# Chip-to-air resistance of a closed coolant loop

A processor heats the base of a cold plate. Liquid carries the heat to a radiator, where air takes it up. Sought: the base-to-air resistance

$$R=\frac{T_b-T_a}{Q}.$$

## 1. Symbols and premises

Temperatures:

- $T_b$: cold-plate base
- $T_a$: air entering the radiator
- $T_c$: liquid entering the cold plate
- $T_h$: liquid leaving the cold plate

A capacity rate is mass flow times specific heat, in W/K. The liquid has $C_l$, the air $C_a$, and $C_{\min}=\min(C_l,C_a)$. The heat flow $Q>0$ is counted from chip to liquid and from liquid to air.

Premises:

1. Steady state. All the chip's power $Q$ enters the liquid through the base.
2. Both fluids stay single-phase, with constant specific heats. Their enthalpy depends on temperature alone; kinetic and potential energy changes are left out.
3. The connecting lines are adiabatic. The pump adds no heat to the liquid (dropped in section 7).
4. The base is isothermal, and the chip face touching it is at $T_b$.
5. All air enters the radiator at $T_a$.
6. Heat-transfer conductances do not depend on temperature. Conduction along the flow directions is left out.

If a contact resistance $R_j$ separates chip and base, the same $Q$ crosses it. The chip is then hotter than the base by $R_jQ$, and $R_j$ adds to $R$.

## 2. The two effectivenesses

**Convention.** Each effectiveness is the heat flow divided by a capacity rate times the difference of *inlet* temperatures.

For the radiator, liquid enters at $T_h$ and air at $T_a$:

$$\varepsilon_r=\frac{Q}{C_{\min}(T_h-T_a)}.$$

For the cold plate, the base keeps one temperature, so the liquid's capacity rate is used:

$$\varepsilon_p=\frac{Q}{C_l(T_b-T_c)}.$$

Sections 3 and 4 derive both from conductances. The loop result in section 5 needs the definitions and the energy balance.

## 3. Cold plate with isothermal base

Let $s$ be the base-to-liquid conductance accumulated from the inlet up to a point of the channel. It runs from $0$ to the total $G_p$. In a slice $ds$ the liquid at $T(s)$ receives $(T_b-T)\,ds$, so its energy balance is

$$C_l\,dT=(T_b-T)\,ds .$$

Separate the variables and use $T(0)=T_c$:

$$T_b-T(s)=(T_b-T_c)\,e^{-s/C_l}.$$

At $s=G_p$ the liquid leaves at $T_h$:

$$T_b-T_h=(T_b-T_c)\,e^{-G_p/C_l}.$$

The heat taken up is

$$Q=C_l(T_h-T_c)=C_l\left[(T_b-T_c)-(T_b-T_h)\right]=C_l\left(1-e^{-G_p/C_l}\right)(T_b-T_c).$$

Comparison with the definition gives

$$\boxed{\varepsilon_p=1-e^{-G_p/C_l}}$$

Since $0<\varepsilon_p<1$ for finite positive $G_p/C_l$, the liquid leaves colder than the base: $T_h<T_b$.

## 4. Radiator in cross-flow

Take a single-pass radiator:

- The liquid runs along $x$, scaled from $0$ to $1$.
- The air crosses at right angles along $y$, also scaled from $0$ to $1$.
- The liquid is mixed along $y$, so its temperature is $T(x)$.
- The air is not mixed along $x$. Its temperature is $\theta(x,y)$.
- Air flow and liquid-to-air conductance are spread uniformly over the radiator. The total conductance is $K$.

**Air.** A strip $dx$ carries the air capacity rate $C_a\,dx$. Over the depth $dy$ it receives $K(T-\theta)\,dx\,dy$. Hence

$$C_a\frac{\partial\theta}{\partial y}=K(T-\theta),\qquad \theta(x,0)=T_a .$$

At fixed $x$, $T$ is constant in $y$, so

$$T-\theta=(T-T_a)\,e^{-Ky/C_a}.$$

The air in the strip leaves warmer by

$$\theta(x,1)-T_a=(T-T_a)\left(1-e^{-K/C_a}\right).$$

**Liquid.** The liquid loses what the strip's air gains:

$$C_l\frac{dT}{dx}=-G_r(T-T_a),\qquad G_r=C_a\left(1-e^{-K/C_a}\right).$$

With $T(0)=T_h$ and $T(1)=T_c$,

$$T_c-T_a=(T_h-T_a)\,e^{-G_r/C_l}.$$

Therefore

$$Q=C_l(T_h-T_c)=C_l\left(1-e^{-G_r/C_l}\right)(T_h-T_a),$$

and by the definition of $\varepsilon_r$,

$$\boxed{\varepsilon_rC_{\min}=C_l\left(1-e^{-G_r/C_l}\right)}$$

**Check of the range.** For $z>0$, $1-e^{-z}$ is smaller than both $1$ and $z$. So the right side is smaller than both $C_l$ and $G_r$. Also $G_r<C_a$. The right side is thus below $C_{\min}$, and $0<\varepsilon_r<1$.

## 5. Closing the loop

The lines are adiabatic and the pump adds no heat. The liquid leaving the plate therefore enters the radiator at the same $T_h$, and the liquid leaving the radiator enters the plate at the same $T_c$. In steady state both exchangers carry the same $Q$. Three equations fix the three unknowns $T_b,T_h,T_c$:

$$T_h-T_a=\frac{Q}{\varepsilon_rC_{\min}},\qquad
T_h-T_c=\frac{Q}{C_l},\qquad
T_b-T_c=\frac{Q}{\varepsilon_pC_l}.$$

Split the total difference at the two liquid temperatures:

$$T_b-T_a=(T_b-T_c)-(T_h-T_c)+(T_h-T_a).$$

Insert the three equations and divide by $Q$:

$$\boxed{R=\frac{T_b-T_a}{Q}=\frac{1}{\varepsilon_rC_{\min}}+\frac{1}{\varepsilon_pC_l}-\frac{1}{C_l}}$$

**The minus sign.** The plate term covers the interval from $T_c$ to $T_b$. The radiator term covers the interval from $T_a$ to $T_h$. Both contain the interval from $T_c$ to $T_h$, whose length is $Q/C_l$. It is counted twice and must be subtracted once.

**Regrouping.** The last two terms combine to

$$\frac{1}{\varepsilon_pC_l}-\frac{1}{C_l}=\frac{1-\varepsilon_p}{\varepsilon_pC_l}=\frac{T_b-T_h}{Q}.$$

This is the resistance from the base to the *outgoing* liquid. As $\varepsilon_p\to1$ it vanishes, and $R\to1/(\varepsilon_rC_{\min})$.

## 6. Dependence on the liquid flow

Insert the boxed forms of sections 3 and 4:

$$R=\frac{1}{C_l}\left[\frac{1}{1-e^{-G_p/C_l}}+\frac{1}{1-e^{-G_r/C_l}}-1\right].$$

For $z>0$, multiplying numerator and denominator by $e^{z/2}$ gives

$$\frac{1}{1-e^{-z}}=\frac{e^{z/2}}{e^{z/2}-e^{-z/2}}=\frac12+\frac12\coth\frac z2 .$$

The second form follows from $e^{z/2}=\cosh(z/2)+\sinh(z/2)$ and $e^{z/2}-e^{-z/2}=2\sinh(z/2)$. The two halves cancel the $-1$:

$$\boxed{R=\frac{1}{2C_l}\left[\coth\frac{G_p}{2C_l}+\coth\frac{G_r}{2C_l}\right]}$$

Plate and radiator enter symmetrically, each through one conductance.

Now vary $C_l$ while $G_p$, $K$ and $C_a$ are held fixed. Then $G_r$ is fixed too. Define $F(x)=x\coth x$, so that

$$R=\frac{1}{G_p}F\!\left(\frac{G_p}{2C_l}\right)+\frac{1}{G_r}F\!\left(\frac{G_r}{2C_l}\right).$$

The partial-fraction expansion of the hyperbolic cotangent gives, for $x>0$,

$$F(x)=1+2\sum_{n=1}^{\infty}\frac{x^2}{x^2+n^2\pi^2}.$$

Two consequences:

- Each term of the sum grows with $x$. So $R$ falls as $C_l$ grows.
- Dropping $x^2$ in the denominators enlarges each term. With $\sum 1/n^2=\pi^2/6$ this gives $1<F(x)<1+x^2/3$.

Put $x=G/(2C_l)$. The excess of $F(x)/G$ over $1/G$ is then below $G/(12C_l^2)$. Adding plate and radiator:

$$0<R-R_\infty<\frac{G_p+G_r}{12\,C_l^2},\qquad R_\infty=\frac1{G_p}+\frac1{G_r}.$$

The upper bound tends to zero as $C_l\to\infty$, so $R\to R_\infty$. At fixed conductances, more liquid flow can thus remove at most the part $R-R_\infty$ of the resistance.

In the other direction, $\coth z>1$ for $z>0$ gives $R>1/C_l$. The base-to-air difference exceeds the liquid's own temperature rise.

## 7. Heat from the pump

Let the pump dissipate a power $P\ge0$ in the liquid, with $C_l$ and both effectivenesses unchanged. The plate still transfers $Q$, but the radiator must reject $Q+P$. Call the radiator's liquid inlet and outlet temperatures $T_i$ and $T_o$. Then

$$T_i-T_a=\frac{Q+P}{\varepsilon_rC_{\min}},\qquad T_i-T_o=\frac{Q+P}{C_l},$$

$$T_o-T_a=(Q+P)\left(\frac{1}{\varepsilon_rC_{\min}}-\frac1{C_l}\right).$$

**Pump between plate outlet and radiator inlet.** The plate receives liquid at $T_o$, and the base is hotter than this by $Q/(\varepsilon_pC_l)$. Adding,

$$T_b-T_a=RQ+P\left(\frac{1}{\varepsilon_rC_{\min}}-\frac{1}{C_l}\right).$$

**Pump between radiator outlet and plate inlet.** The plate receives liquid at $T_o+P/C_l$. This adds $P/C_l$ to the previous result:

$$T_b-T_a=RQ+\frac{P}{\varepsilon_rC_{\min}}.$$

Under these premises the first position gives the colder base, by $P/C_l$.

## 8. Illustration: water loop on a desktop processor

The processor releases 200 W, and air enters the radiator at 300 K. The loop is a model. Its water enters through an assumed capacity rate $C_l=$ 60 W/K. Further assumed parameters are

- $C_a=$ 40 W/K for the air,
- $G_p=$ 30 W/K from base to liquid,
- $K=$ 50 W/K from liquid to air.

Pump heat is first set to zero. The air has the smaller capacity rate, so $C_{\min}=C_a$.

**Effectivenesses.** Section 3 gives $\varepsilon_p=$ 0.393. In section 4, $G_r=$ 28.5 W/K, which gives $\varepsilon_r=$ 0.568.

**Resistance.** The terms of the loop result are

| Term | Value (K/W) |
|---|---|
| $1/(\varepsilon_rC_{\min})$ | 0.0440 |
| $1/(\varepsilon_pC_l)$ | 0.0424 |
| $-1/C_l$ | -0.0167 |
| $R$ | 0.0697 |

**Temperatures.** Start at the air and follow section 5:

| Place | Temperature (K) |
|---|---|
| Air entering the radiator, $T_a$ | 300 |
| Liquid entering the plate, $T_c$ | 305.47 |
| Liquid leaving the plate, $T_h$ | 308.81 |
| Base, $T_b$ | 313.94 |

The base is 13.94 K above the incoming air. Leaving out the term $-1/C_l$ would overstate this difference by $Q/C_l=$ 3.33 K.

**Room left for more liquid flow.** At the same conductances and air flow, $R_\infty=$ 0.0684 K/W. Raising $C_l$ without limit would cool the base by 0.270 K, below the bound of section 6, which is 0.271 K.

The base-to-air resistance $R$ is plotted against the liquid's capacity rate $C_l$, with $G_p=$ 30 W/K, $K=$ 50 W/K and $C_a=$ 40 W/K held fixed and no pump heat. At small $C_l$ it lies close to its lower limit $1/C_l$ and falls steeply; at large $C_l$ it levels off at $R_\infty$, and the upper bound merges with it. The loop of this example, at $C_l=$ 60 W/K, already lies on the flat part.

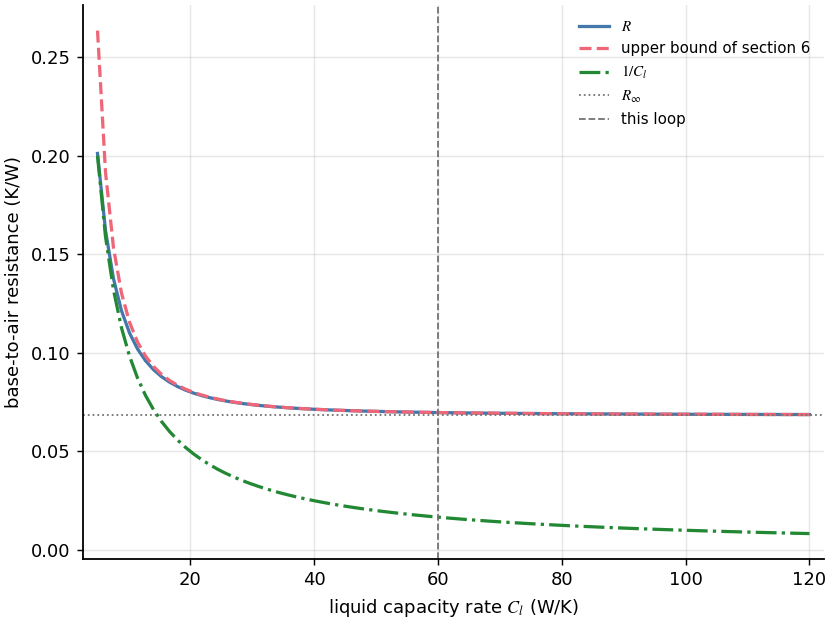

**Pump heat.** An assumed dissipation of 3 W raises the base by 0.082 K with the pump before the radiator, and by 0.13 K with the pump before the plate.